**Problem.** A model $^{70}$Ge/$^{74}$Ge superlattice has equal, initially sharp layers and period $L_p=$ 20 nm. It is heated linearly from $T_i=$ 300 K to 500 °C ($T_a=$ 773.15 K), held there for $t_h=$ 36000 s, and cooled linearly to $T_i$. Both ramps have rate $r=$ 0.02 K/s. Assumed parameters are the diffusivity at the hold temperature, $D_a=$ 10⁻¹⁹ cm²/s, and the activation energy, $E=$ 3 eV. Find the first correction to the harmonic decay law when $D$ is not constant in time, and its effect on the third-order neutron peak.

**Premises.** $D$ is uniform in space and equal for both isotopes, and follows $D(T)=D_a f(T)$ with
$$f(T)=\exp\!\left[\frac{E}{k}\left(\frac1{T_a}-\frac1T\right)\right].$$
Atomic density and period stay fixed. Reflection is kinematic, and peaks are compared before and after the anneal under identical measuring conditions.

**(a) Where constant $D$ enters [4 marks]**

Write the $^{70}$Ge fraction as $c(x,t)=\sum_m c_m(t)e^{iq_mx}$, with $q_m=2\pi m/L_p$. Fick's second law gives, for each harmonic,
$$\dot c_m=-q_m^2D(t)\,c_m \quad\Rightarrow\quad \frac{c_m(t)}{c_m(0)}=\exp\!\left[-q_m^2\int_0^t D(t')\,dt'\right].$$
The assumption enters here: constant $D$ turns the integral into $Dt$, and the amplitude decays as $\exp(-4\pi^2m^2Dt/L_p^2)$.

The scattering length density is linear in $c$, so the kinematic peak intensity of order $m\neq0$ is proportional to $|c_m|^2$. It decays as $\exp(-8\pi^2m^2Dt/L_p^2)$.

**(b) First correction [5 marks]**

On a ramp $dt=|dT|/r$, so the two ramps add $D_a\delta$ to the integral, where
$$\delta=\frac2r\int_{T_i}^{T_a}f\,dT.$$
Differentiation shows that
$$\frac{d}{dT}\left(\frac{kT^2}{E}f\right)=\left(1+\frac{2kT}{E}\right)f.$$
Integrating, with $f(T_a)=1$,
$$\int_{T_i}^{T_a}f\,dT=\frac{kT_a^2}{E}-\frac{kT_i^2}{E}f(T_i)-\int_{T_i}^{T_a}\frac{2kT}{E}f\,dT.$$
The last term is smaller than $2kT_a/E$ times the integral on the left. The term at $T_i$ is 2.2 × 10⁻³² times the first term. To leading order in $kT_a/E$,
$$\boxed{\delta\simeq\frac{2kT_a^2}{Er}},\qquad \frac{I_m}{I_m(0)}\simeq\exp\!\left[-\frac{8\pi^2m^2D_a}{L_p^2}(t_h+\delta)\right].$$

**(c) Size in this model [3 marks]**

The formula gives $\delta=$ 1720 s. The ramps last 47315 s together, but count as this much time at $T_a$. Numerical integration of $f$ gives 1650 s.

| Treatment, $m=3$ | $I_3/I_3(0)$ |
|---|---|
| Hold alone | 0.5275 |
| With first correction | 0.5117 |
| With integrated ramps | 0.5123 |

The first correction lowers the third-order peak by 3.0 %.

If the decay is evaluated with $t_h$ alone, the apparent diffusivity is $D_a(1+\delta/t_h)$, which is too high by 4.8 % to this order. This relative error is independent of $m$ and $L_p$, because both cancel from the ratio of the exponents.

The first correction lies above the integrated ramps throughout, and the two curves approach each other as $E$ grows. They show the equivalent time $\delta$ of both ramps at $T_a$ against the activation energy, with $T_i=$ 300 K, $T_a=$ 773.15 K and $r=$ 0.02 K/s held fixed. The vertical line marks the assumed $E=$ 3 eV.

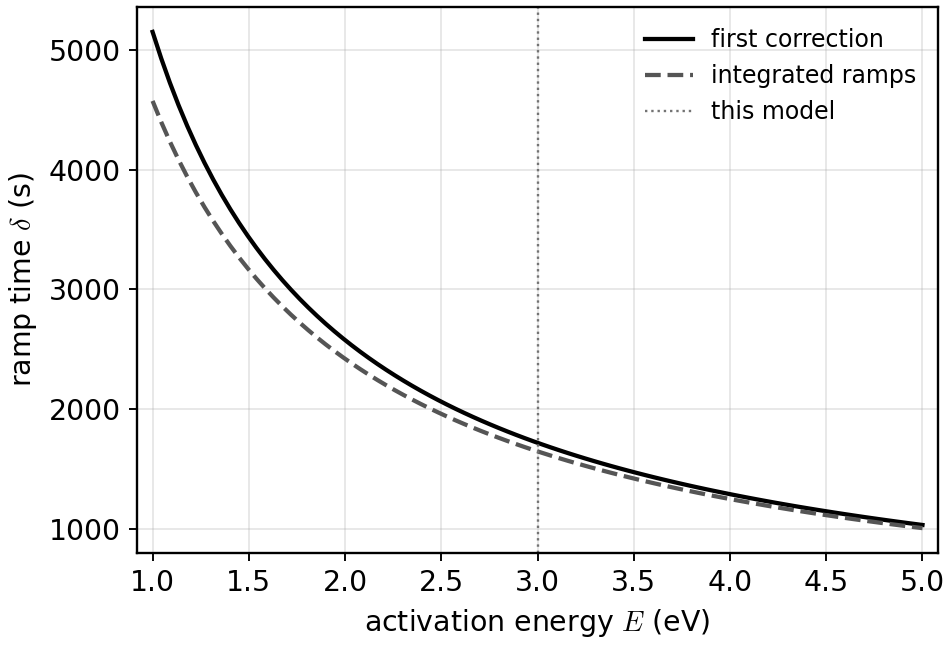

